PRESSURE SCALING OF PREREACTION LOSS AT FIXED MOLAR FEEDS

Problem. A metal alkyl A enters a reactor of volume V at fixed molar flow, together with other gases at fixed molar flows. A gas reaction of overall order n consumes part of A. Show that at fixed temperature the fractional loss X of A, when small, is proportional to P^n. Identify the factor due to residence time and the factor due to concentrations. Apply the result to the unimolecular decay of a preformed TMGa:NH3 adduct.

SOLUTION

1. Premises and conventions

(a) The gas is ideal. Temperature T and pressure P are uniform in the reactor, and T is the same at all pressures compared.
(b) The flow is steady plug flow: composition varies along the reactor, and there is no axial diffusion. Step 6 replaces this premise by perfect stirring.
(c) One gas reaction consumes A. There is no loss at walls, and the products stay in the gas.
(d) The reaction equation is normalised to one A consumed per event. Species i has the signed stoichiometric coefficient ν_i, so ν_A = −1. The change in mole number per event is δ = Σ ν_i.
(e) The number of events per unit volume and time is r = k Π c_i^(n_i), where c_i is a molar concentration. The overall order is n = Σ n_i, and it counts every gas species whose concentration enters the rate, including a collision partner. The coefficient k depends on T but not on P.
(f) The subscript 0 marks inlet values. F_i is the molar flow of species i and F_T the total molar flow. Every species with n_i ≠ 0 has F_i0 > 0.

The fractional loss is X = (F_A0 − F_A)/F_A0, taken at the outlet unless a position is stated.

2. Mole balance

When a fraction X of A has reacted, the number of events per unit time upstream is F_A0 X. Hence

F_i = F_i0 + ν_i F_A0 X,
F_T = F_T0 + δ F_A0 X.

By the ideal gas law the total concentration is c = P/(RT), and each species has its mole fraction of it:

c_i = (F_i/F_T) · P/(RT).

Insert this into the rate law. Each factor c_i^(n_i) supplies (P/RT)^(n_i), and these powers multiply to (P/RT)^n:

r = k (P/RT)^n G(X), with G(X) = Π (F_i/F_T)^(n_i).

The function G contains molar flows and X, but no explicit pressure.

In a slice of volume dv the loss of A per unit time is F_A0 dX, and it equals r dv. Therefore

F_A0 dX/dv = k (P/RT)^n G(X).

3. Integration over the reactor

Define g(X) = G(X)/G(0), so that g(0) = 1, and

Λ = (k V/F_A0) (P/RT)^n G(0).

Λ is dimensionless. It is the loss that would result if the inlet rate r_0 held throughout V, because Λ = r_0 V/F_A0. Separating variables and integrating from v = 0 to v = V gives

∫ from 0 to X of dX'/g(X') = Λ.   (I)

At fixed feeds, T and V, pressure enters (I) through Λ alone, and Λ is proportional to P^n.

4. Small loss

By premise (f), g is smooth and positive near X = 0, so 1/g(X') = 1 − g'(0) X' + O(X'²). Integration turns (I) into

Λ = X − g'(0) X²/2 + O(X³).

Inverting this series gives

X = Λ + g'(0) Λ²/2 + O(Λ³).   (II)

The coefficient follows from the logarithmic derivative of G at X = 0:

g'(0) = Σ n_i ν_i F_A0/F_i0 − n δ F_A0/F_T0.

It contains molar flows and no pressure. The leading term of (II) is therefore

X ≈ (k V/F_A0) (P/RT)^n G(0), proportional to P^n.   (III)

Depletion of reactants and the change in mole number first enter at order Λ².

5. Where the powers of P come from

The inlet volume flow is Q_0 = F_T0 RT/P. The residence time based on it is

τ_0 = V/Q_0 = P V/(F_T0 RT), proportional to P.

At fixed molar flow, a higher pressure compresses the gas, lowers its volume flow and lengthens its stay.

Since F_A0 = c_A0 Q_0,

Λ = r_0 V/F_A0 = (r_0/c_A0) τ_0.

The first factor is the fractional loss per unit time at the inlet. Here r_0 is proportional to P^n and c_A0 to P, so r_0/c_A0 is proportional to P^(n−1). The product is

P^(n−1) from concentrations × P from residence time = P^n.

6. The same leading term in a stirred reactor

Replace plug flow by perfect stirring. The whole volume then reacts at the outlet composition, and the steady balance is F_A0 X = V r(X). Dividing by F_A0 gives

X = Λ g(X) = Λ + g'(0) Λ² + O(Λ³)

on the solution branch that starts at X = 0 for Λ = 0. The leading term is the same as in (II). The law (III) thus holds for both flow patterns.

7. Unimolecular decay of the preformed adduct

The model reaction is methane elimination:

(CH3)3Ga:NH3 → (CH3)2GaNH2 + CH4.

Further premises are that all TMGa enters as adduct at every pressure compared, and that the adduct does not dissociate back into TMGa and NH3. A is then the adduct, F_A0 equals the TMGa feed, and X is the fraction of the TMGa feed converted to the amide. F_T0 is counted after the adduct has formed.

With r = k c_A we have n = 1, ν_A = −1 and δ = −1 + 1 + 1 = 1. Write y = F_A0/F_T0 for the inlet mole fraction of adduct. Then

G(X) = y (1 − X)/(1 + yX), so g(X) = (1 − X)/(1 + yX),
Λ = (k V/F_A0) (P/RT) y = k P V/(F_T0 RT) = k τ_0.

To integrate (I), write (1 + yX')/(1 − X') = (1 + y)/(1 − X') − y. The result is

−(1 + y) ln(1 − X) − yX = k τ_0.   (IV)

For small loss, g'(0) = −(1 + y), and (II) becomes

X = k τ_0 − (1 + y)(k τ_0)²/2 + O((k τ_0)³).

The leading term is proportional to P. All of this factor comes from residence time, because r_0/c_A0 = k does not depend on concentration.

Error of the linear law. Subtract X from (IV):

Λ − X = (1 + y)[−ln(1 − X) − X] = (1 + y)(X²/2 + X³/3 + …).

For 0 < X < 1 the last bracket is positive and at most (X²/2)(1 + X + X² + …) = X²/[2(1 − X)]. Hence

0 < (Λ − X)/X ≤ (1 + y) X/[2(1 − X)].   (V)

The linear law overestimates the loss, by a relative amount that vanishes with X.

Local exponent at finite loss. Differentiating (I) gives dX/dΛ = g(X). Since Λ is proportional to P for this reaction,

d ln X/d ln P = Λ g(X)/X.

Here g decreases with X, so 1/g(X') < 1/g(X) for X' < X, and (I) gives Λ < X/g(X). The local exponent is therefore below 1 at finite loss. It tends to 1 as X → 0.

8. When collisions control the unimolecular rate

Premise (e) requires a k independent of pressure. The Lindemann mechanism shows what this means for a unimolecular decay:

A + M → A* + M (k_1),
A* + M → A + M (k_−1),
A* → products (k_2).

Let all gas molecules be equally effective as M, so that c_M = c = P/(RT), and let A* be in steady state at a concentration small compared with c_A. Formation and removal of A* balance:

k_1 c_A c = (k_−1 c + k_2) c_A*.

The decay rate is k_2 c_A* = k_uni c_A, with

k_uni = k_1 k_2 c/(k_−1 c + k_2).

Because P and T are uniform, c and k_uni are uniform along the reactor. Equation (IV) therefore holds with k replaced by k_uni. For small loss X ≈ k_uni τ_0, and

d ln X/d ln P = 1 + c_h/(c + c_h), with c_h = k_2/k_−1.

For c ≫ c_h the exponent tends to 1: k_uni tends to the constant k_1 k_2/k_−1, and n = 1. For c ≪ c_h it tends to 2: the rate tends to k_1 c_A c, and the collision partner raises the overall order to n = 2. Both limits agree with P^n when n is counted as in premise (e).

9. Numerical illustration

Consider a model reactor with V = 100 cm³, T = 500 K, total molar flow F_T0 = 0.01 mol/s and adduct flow F_A0 = 10⁻⁵ mol/s. The decay is in the high-pressure limit c ≫ c_h, with an assumed rate coefficient k = 0.5 s⁻¹. The pressure is raised from 10 kPa to 40 kPa at unchanged molar flows. The inlet mole fraction of adduct is y = 0.00100.

At 10 kPa:
τ_0 = P V/(F_T0 RT) = 0.0241 s
linear law: X ≈ k τ_0 = 0.01203
equation (IV): X = 0.01196

At 40 kPa:
τ_0 = 0.0962 s
linear law: X ≈ k τ_0 = 0.04811
equation (IV): X = 0.04697

The linear law predicts that the loss rises by the pressure ratio, a factor of 4. Equation (IV) gives a factor of 3.93. The corresponding mean exponent is ln(X_2/X_1)/ln(P_2/P_1) = 0.987, below 1 as step 7 requires.

At the higher pressure the linear law exceeds the solution of (IV) by a fraction 0.0243 of the latter, within the bound 0.0247 from (V). These losses are results of the model with its assumed k.

Step 7 is illustrated by plotting the fractional loss X against pressure, from the linear law and from equation (IV), with V = 100 cm³, T = 500 K, F_T0 = 0.01 mol/s, y = 0.00100 and k = 0.5 s⁻¹ held fixed. The two curves merge at low pressure, where the loss is small and proportional to P. As the pressure rises, the curve of (IV) bends below the straight line and the gap widens.

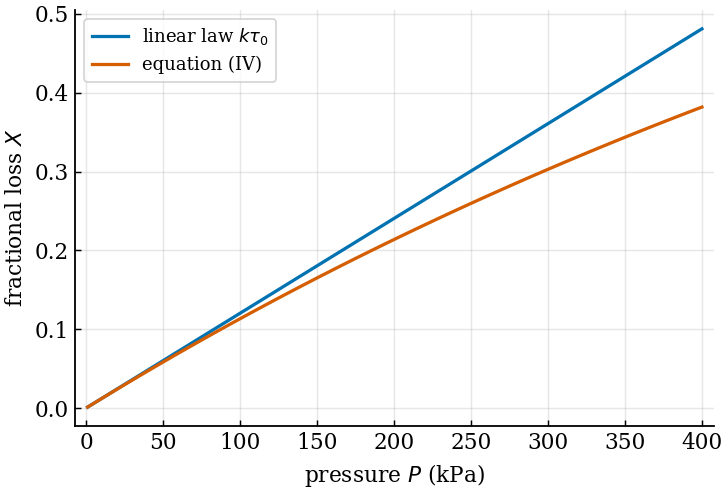

Answer. At fixed molar feeds, temperature and reactor volume, and with k independent of pressure, the leading small fractional loss is proportional to P^n: one factor P from residence time and P^(n−1) from concentrations. For the unimolecular adduct decay in its high-pressure limit, n = 1 and the loss is proportional to P.